\section*{Proton pairs in silicon: how the line and the free decay respond}

\textbf{Lecturer.} Take a model of a hydrogenated silicon layer in which the hydrogen sits in rigid, mutually independent proton pairs with a common axis. We record either the continuous-wave (CW) absorption under a weak drive or the free induction decay after a pulse. The question is how each record changes, in sign and in size, when we cool the layer, raise the field, stretch the pairs, turn their axes, widen the spread of local fields, or start recording late.

\textbf{Student.} Why should one argument serve for both records, when one is a steady state and the other a transient?

\textbf{Lecturer.} Both are fixed by one correlation function. Let the static field $B_0$ lie along $z$, let the gyromagnetic ratio $\gamma$ be positive, and put $\omega_0=\gamma B_0$. Spin operators are dimensionless, $\mathbf m=\gamma\hbar\mathbf I$ is the total moment in the volume $V$, and units are SI. A drive $B_1\cos\omega t$ along $x$, with $\omega>0$, gives a magnetisation and a mean absorbed power
\begin{equation}
M_x=\frac{B_1}{\mu_0}(\chi'\cos\omega t+\chi''\sin\omega t),\qquad
P=\frac{\omega\chi''B_1^2V}{2\mu_0}.
\end{equation}
Let the eigenstates have energies $E_j$ and populations $p_j$, and write $\omega_{lj}=(E_l-E_j)/\hbar$. The golden rule gives the rate $(\pi B_1^2/2\hbar^2)|\langle l|m_x|j\rangle|^2\delta(\omega-\omega_{lj})$, the same upward and downward. Multiplying by $\hbar\omega(p_j-p_l)$ and summing gives $P$, hence
\begin{equation}
\chi''=\frac{\pi\mu_0}{\hbar V}\sum_{j,l}(p_j-p_l)|\langle l|m_x|j\rangle|^2\delta(\omega-\omega_{lj}).
\end{equation}
We now make two premises. The line is unsaturated, meaning that the drive leaves the populations at their Boltzmann values. The temperature is high, meaning that all level spacings are small against $k_BT$, so that to first order $p_j-p_l=\hbar\omega_{lj}/Zk_BT$ for a system of $Z$ states. Writing the delta function as a time integral yields the Kubo--Tomita formula,
\begin{equation}\label{kt}
\chi''(\omega)=\frac{\mu_0\omega}{2k_BTV}\int_{-\infty}^{\infty}C(t)e^{-i\omega t}\,dt,\qquad
C(t)=\frac{\mathrm{Tr}[m_x(t)m_x]}{Z},
\end{equation}
where $m_x(t)$ evolves under the spin Hamiltonian without the drive. For independent pairs we apply it to each pair, with $Z=4$, and add the contributions to $C$.

\textbf{Student.} That is linear response. How can it describe a pulse that turns the magnetisation through a right angle?

\textbf{Lecturer.} For the pulse the expansion is in $1/T$, and the rotation is kept in full. With internal couplings small against the Zeeman energy, we take the equilibrium density operator as $(1+B_0m_z/k_BT)/Z$. A hard pulse is so short that couplings and offsets do not act during it, and we choose it to rotate $m_z$ into $m_x$. Counting time from the pulse, and leaving out spin--lattice relaxation during the decay,
\begin{equation}\label{fid}
M_x(t)=\frac1V\mathrm{Tr}\left[\frac{1+B_0m_x/k_BT}{Z}\,m_x(t)\right]=\frac{B_0}{k_BTV}\,C(t).
\end{equation}
For a line symmetric about $\omega_0$ we can write $C(t)=C(0)G(t)\cos\omega_0t$, with $G$ real and even and $G(0)=1$. Each proton contributes $\gamma^2\hbar^2/4$ to $C(0)$. For a proton density $n$ the decay is therefore $S_0G(t)\cos\omega_0t$, with
\begin{equation}\label{curie}
S_0=\frac{\chi_0B_0}{\mu_0},\qquad \chi_0=\frac{\mu_0n\gamma^2\hbar^2}{4k_BT}.
\end{equation}
The same $C$ in Eq.~\eqref{kt} gives
\begin{equation}\label{line}
\chi''=\frac{\pi}{2}\chi_0\omega\,[g(\omega-\omega_0)+g(\omega+\omega_0)],
\end{equation}
where the line shape $g$ and the envelope $G$ form a Fourier pair:
\begin{equation}\label{pair}
g(u)=\frac1\pi\int_0^\infty G(t)\cos ut\,dt,\qquad
G(t)=\int_{-\infty}^{\infty}g(u)e^{iut}\,du.
\end{equation}

\textbf{Student.} Equation~\eqref{line} has an extra factor $\omega$ and a second term. Which quantity is the transform of the decay?

\textbf{Lecturer.} It is $\chi''/\omega$. We take the line to be narrow against $\omega_0$, drop the term $g(\omega+\omega_0)$, and define the reduced absorption $A=\omega_0\chi''/\omega$ at the offset $u=\omega-\omega_0$. Since $G(0)=1$, the shape $g$ has unit area, and
\begin{equation}\label{area}
A(u)=\frac\pi2\chi_0\omega_0\,g(u),\qquad \int A\,du=\frac\pi2\mu_0\gamma S_0.
\end{equation}
Thus the area of the line measures the initial height of the decay. If the wings of $g$ fall fast enough to expand $e^{iut}$ under the integral, as Gaussian wings do, the odd powers cancel by symmetry and
\begin{equation}\label{mom}
G(t)=\sum_{k=0}^\infty\frac{(-1)^kM_{2k}t^{2k}}{(2k)!},\qquad M_{2k}=\int u^{2k}g(u)\,du.
\end{equation}
A larger second moment therefore means a faster initial fall. For each change we can ask separately whether it alters the scale $S_0$ or the shape $G$.

\subsection*{The reference doublet}

\textbf{Student.} What is $G$ for a pair?

\textbf{Lecturer.} Let the pair have length $r$ and make an angle $\theta$ with the field. Both its protons feel the same static frequency shift $\eta$, which we take to be Gaussian over the pairs, with zero mean and standard deviation $\sigma$. We keep the part of the dipolar coupling that commutes with $I_z$:
\begin{equation}
\frac H\hbar=-(\omega_0+\eta)(I_{1z}+I_{2z})+\frac{2a}{3}(3I_{1z}I_{2z}-\mathbf I_1\cdot\mathbf I_2),
\end{equation}
\begin{equation}\label{coupling}
a=\frac34d\,(1-3\cos^2\theta),\qquad d=\frac{\mu_0\gamma^2\hbar}{4\pi r^3}.
\end{equation}
Our premises now read $d,\sigma\ll\omega_0\ll k_BT/\hbar$. The coupling shifts the triplet states with projection $\pm1$ by $\hbar a/3$ and the one with projection $0$ by $-2\hbar a/3$. The operator $I_x$ does not connect the singlet to the triplet, and within the triplet it gives two transitions, at $\omega_0+\eta\pm a$, each with squared matrix element $1/2$. One pair thus contributes $\frac12\gamma^2\hbar^2\cos at\,\cos(\omega_0+\eta)t$ to $C$. Averaging over $\eta$ and transforming,
\begin{equation}\label{model}
G(t)=e^{-\sigma^2t^2/2}\cos at,\qquad
g(u)=\frac{e^{-(u-a)^2/2\sigma^2}+e^{-(u+a)^2/2\sigma^2}}{2\sqrt{2\pi}\,\sigma}.
\end{equation}
Comparing the Taylor series of $G$ with Eq.~\eqref{mom} gives
\begin{equation}\label{m24}
M_2=a^2+\sigma^2,\qquad M_4=a^4+6a^2\sigma^2+3\sigma^4.
\end{equation}
The two components are $|a|/\pi$ apart in ordinary frequency. The first zero of the decay and the absorption at the centre of a component are
\begin{equation}\label{marks}
t_0=\frac{\pi}{2|a|},\qquad
A_*=A(|a|)=\frac\pi2\chi_0\omega_0\,\frac{1+e^{-2a^2/\sigma^2}}{2\sqrt{2\pi}\,\sigma}.
\end{equation}

For numbers we use the assumed round parameters $\gamma=2.7 \times 10^{8}$~s$^{-1}$T$^{-1}$, $r=0.24$~nm, $\sigma/2\pi=3$~kHz and $n=10^{21}$~cm$^{-3}$, so all results are the model's. The reference conditions are $B_0=1$~T, $T=300$~K and $\theta=0$. Then $d/\omega_0=2.1 \times 10^{-4}$ and $\hbar\omega_0/k_BT=6.9 \times 10^{-6}$, both small as required. The splitting is 26.6~kHz, the first zero comes at 18.8~$\mu$s, and $\chi_0=6.15 \times 10^{-11}$ gives $A_*=2.76 \times 10^{-7}$.

\subsection*{Cooling the layer and raising the field}

\textbf{Student.} Suppose I halve the temperature. With less thermal agitation, should the line not sharpen and the decay last longer?

\textbf{Lecturer.} The model holds $r$, $\theta$ and $\sigma$ fixed, and the trace in Eq.~\eqref{kt} contains no temperature, so $G$ stays as it was. The temperature enters through the population differences, which double. Both records therefore double at every point: $S_0$ doubles, and $A_*$ rises to $5.52 \times 10^{-7}$ with the same width and splitting.

\textbf{Student.} Now I double the field instead. The susceptibility $\chi_0$ does not contain $B_0$. Does the absorption then stay the same while the decay doubles?

\textbf{Lecturer.} The absorption doubles too, because the population difference across a transition is proportional to its frequency. That is the factor $\omega$ in Eq.~\eqref{kt}. What stays fixed follows from integrating Eq.~\eqref{line} with $g$ even:
\begin{equation}
\frac2\pi\int_0^\infty\frac{\chi''}{\omega}\,d\omega=\chi_0.
\end{equation}
A line moved to twice the frequency needs twice the area to keep this integral constant. With $\sigma$ held fixed, $A_*$ becomes $5.52 \times 10^{-7}$, as it did on cooling. The splitting and $t_0$ do not move, since Eq.~\eqref{coupling} contains no $B_0$.

\subsection*{Stretching the pairs}

\textbf{Student.} Let the pairs be longer by 2\%. The coupling weakens and the doublet contracts. At constant area, must it not grow taller?

\textbf{Lecturer.} The components move towards each other and each keeps its width $\sigma$, so their heights change through their overlap alone. The main effect is on the time scale: a smaller splitting means a slower beat and a later zero. Equations~\eqref{coupling}, \eqref{m24} and \eqref{marks} give
\begin{equation}
\frac{\partial\ln|a|}{\partial\ln r}=-3,\qquad
\frac{\partial\ln t_0}{\partial\ln r}=3,\qquad
\frac{\partial\ln M_2}{\partial\ln r}=-\frac{6a^2}{M_2}.
\end{equation}
To first order we predict a splitting smaller by 6.0\%, a zero later by the same fraction, and a second moment smaller by 11.4\%. The full formulas give a fall of 5.77\% in the splitting, a rise of 6.12\% in $t_0$ and a fall of 10.7\% in $M_2$. The overlap term in Eq.~\eqref{marks} changes $A_*$ by less than one part in a million, and $S_0$ does not change at fixed $n$.

\subsection*{Turning the axes}

\textbf{Student.} If I turn the axes from $\theta=0$ to a right angle, $a$ goes from $-3d/2$ to $3d/4$. Does the change of sign turn the decay upside down?

\textbf{Lecturer.} Equation~\eqref{model} is even in $a$. The two transitions exchange places, and at first order in $1/T$ they have equal weights in $g$, so neither record reveals the sign. The magnitude is halved, so the splitting falls to 13.3~kHz and the zero moves out to 37.7~$\mu$s.

On the way, $a$ passes through zero at $\cos^2\theta=1/3$, that is at 54.7 degrees. There the components coincide, so we expect twice the height and a decay without beats. Equation~\eqref{marks} gives a height ratio of 2, and $G$ becomes a Gaussian with no zero. The area and $S_0$ are the same at every angle.

\textbf{Student.} Must I reach that angle for the two peaks to merge?

\textbf{Lecturer.} The central dip disappears earlier. Differentiating Eq.~\eqref{model} twice gives
\begin{equation}
g''(0)=\frac{a^2-\sigma^2}{\sigma^4}\,g(0),
\end{equation}
so the centre is a minimum for $|a|>\sigma$ and a maximum for $|a|<\sigma$. The boundaries lie at $\cos^2\theta=(1\pm4\sigma/3d)/3$, and the dip is absent between 45.9 and 64.7 degrees.

\textbf{Student.} Inside that window the decay still crosses zero, provided $a\ne0$, and the crossing gives me $|a|$. Does the decay then hold more information than the unresolved line?

\textbf{Lecturer.} The transform in Eq.~\eqref{pair} is invertible, so the line holds the same information. Here we can extract it from the moments, because Eq.~\eqref{m24} gives
\begin{equation}
3M_2^2-M_4=2a^4.
\end{equation}
The left side vanishes for a single Gaussian, and its value for the merged line determines $|a|$.

\textbf{Student.} Suppose the layer is amorphous and the axes point in all directions. Does that disorder not broaden the line?

\textbf{Lecturer.} Our reference orientation has the largest possible $|a|$, so any spread of axes lowers the second moment and slows the initial fall. Since $C$ is a sum over pairs, the moments are averages over them. For isotropic axes $\cos\theta$ is uniformly distributed, the mean of $(1-3\cos^2\theta)^2$ is $4/5$, and
\begin{equation}
M_2=\frac{9}{20}d^2+\sigma^2.
\end{equation}
The dipolar part is one fifth of its reference value $9d^2/4$. The root-mean-square width $\sqrt{M_2}/2\pi$ falls from 13.6 to 6.65~kHz, again at constant area.

\subsection*{Widening the spread of local fields}

\textbf{Student.} Return to $\theta=0$ and double $\sigma$. Now $M_2$ rises, and the parabola $1-M_2t^2/2$ reaches zero sooner. Does the first zero of the decay come earlier?

\textbf{Lecturer.} It stays in place. Broadening convolves the doublet with a wider Gaussian, which multiplies the decay by a narrower Gaussian, and a positive factor cannot move a zero. The second moment rises by 14.6\%, and the zero of your parabola moves from 16.5 to 15.4~$\mu$s, while that of $G$ remains at 18.8~$\mu$s. The second moment fixes the curvature at the origin; locating the zero takes the higher terms of Eq.~\eqref{mom} as well. In the CW record each component has twice the width at the same area, so we expect half the height, and Eq.~\eqref{marks} gives the ratio 0.500.

\textbf{Student.} If the spread is proportional to the field, what do I gain by doubling $B_0$?

\textbf{Lecturer.} The two changes then act together. The area and $S_0$ double, but the doubled width cancels the gain in height, and $A_*$ changes by the factor 1.00. The table collects the single changes for aligned pairs, with $S_0$ and $A_*$ relative to the reference.

\begin{center}
\begin{tabular}{lccccc}
Change & $S_0$ & $A_*$ & $|a|/\pi$ (kHz) & $\sqrt{M_2}/2\pi$ (kHz) & $t_0$ ($\mu$s)\\ \hline
Reference & 1 & 1 & 26.6 & 13.6 & 18.8\\
$T$ halved & 2 & 2 & 26.6 & 13.6 & 18.8\\
$B_0$ doubled & 2 & 2 & 26.6 & 13.6 & 18.8\\
$r$ up 2\% & 1 & 1 & 25.0 & 12.9 & 20.0\\
$\theta=\pi/2$ & 1 & 1.00 & 13.3 & 7.28 & 37.7\\
$\cos^2\theta=1/3$ & 1 & 2 & 0 & 3 & none\\
$\sigma$ doubled & 1 & 0.500 & 26.6 & 14.6 & 18.8
\end{tabular}
\end{center}

\subsection*{Starting the record late}

\textbf{Student.} Every change so far acts on both records. Suppose my receiver misses the first $t_d=5$~$\mu$s. I keep the time origin at the pulse and fill the gap with zeros. Do I get the CW line with a smaller amplitude?

\textbf{Lecturer.} You get a different shape, because Eq.~\eqref{pair} needs the decay from $t=0$. The CW line is unchanged, while the Fourier spectrum changes by minus the transform of the missing piece:
\begin{equation}\label{gap}
\Delta g(u)=-\frac1\pi\int_0^{t_d}G(t)\cos ut\,dt.
\end{equation}
Here $t_d<t_0$, so the integrand is positive for $|u|\le|a|$, and the spectrum is pushed down at both components and everywhere between them. Setting $G$ to one in the gap predicts a depression of $t_d/\pi$ at the centre, which is 15.0\% of the height $g(|a|)$. The moment series refines this to
\begin{equation}
\Delta g(0)=-\frac{t_d}{\pi}\left(1-\frac{M_2t_d^2}{6}+\frac{M_4t_d^4}{120}-\dots\right).
\end{equation}
These three terms give 14.6\% of that height, and numerical integration of Eq.~\eqref{gap} gives 14.6\%. At $u=\pm a$ the integral gives a loss of 14.2\%. The depression at the centre exceeds $g(0)$, so the Fourier spectrum is negative there, whereas the CW absorption is positive.

Compared with the CW line $g$, the Fourier spectrum $g+\Delta g$ of the late record keeps both peaks but sinks into a trough much wider than the doublet. The figure shows both relative to $g(|a|)$, for the reference pairs with $\theta=0$ and $\sigma/2\pi=3$~kHz and a delay $t_d=5$~$\mu$s. The depression is nearly the same at the peaks as at the centre, and it takes the spectrum below zero outside the components as well as between them.

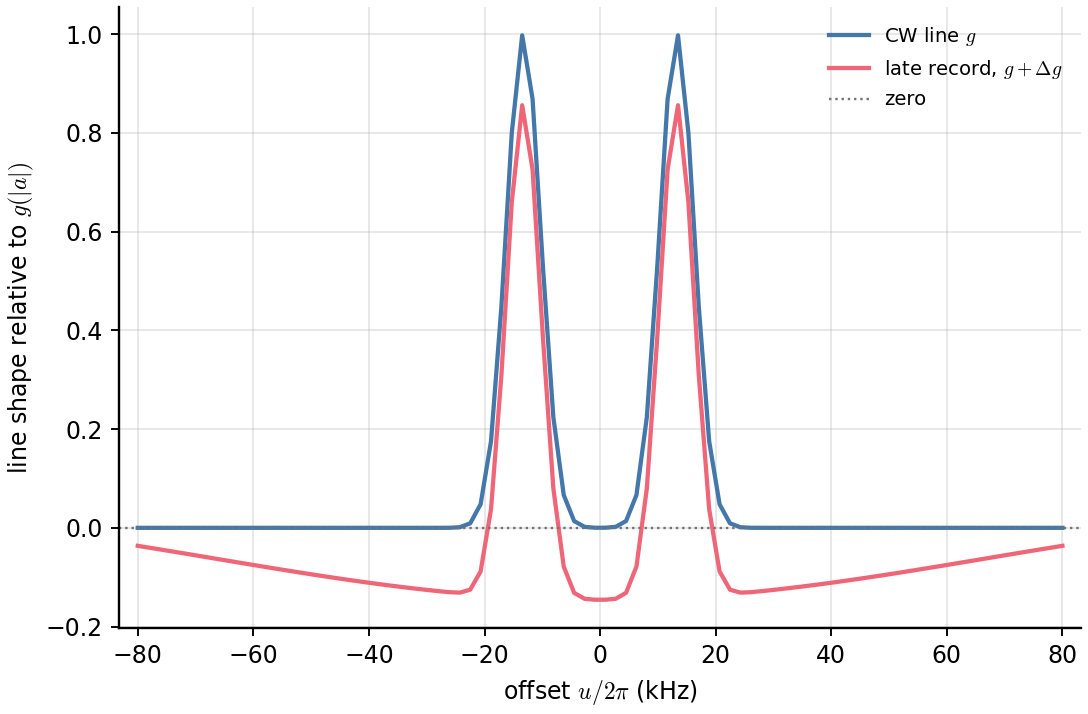

\textbf{Student.} Can I still count the protons from the area of that spectrum?

\textbf{Lecturer.} Integrate Eq.~\eqref{gap} over offsets from $-U$ to $U$ and use Dirichlet's integral:
\begin{equation}
\int_{-U}^{U}\Delta g\,du=-\frac2\pi\int_0^{t_d}G(t)\frac{\sin Ut}{t}\,dt\;\longrightarrow\;-G(0)=-1\qquad(U\to\infty).
\end{equation}
The depression cancels the whole unit area of the line, in agreement with Eq.~\eqref{area}: the total area measures the signal at $t=0$, which you have set to zero. To count the protons, fit Eq.~\eqref{model} to the recorded part of the decay, continue it back to $t=0$ to obtain $S_0$, and solve Eq.~\eqref{curie} for $n$.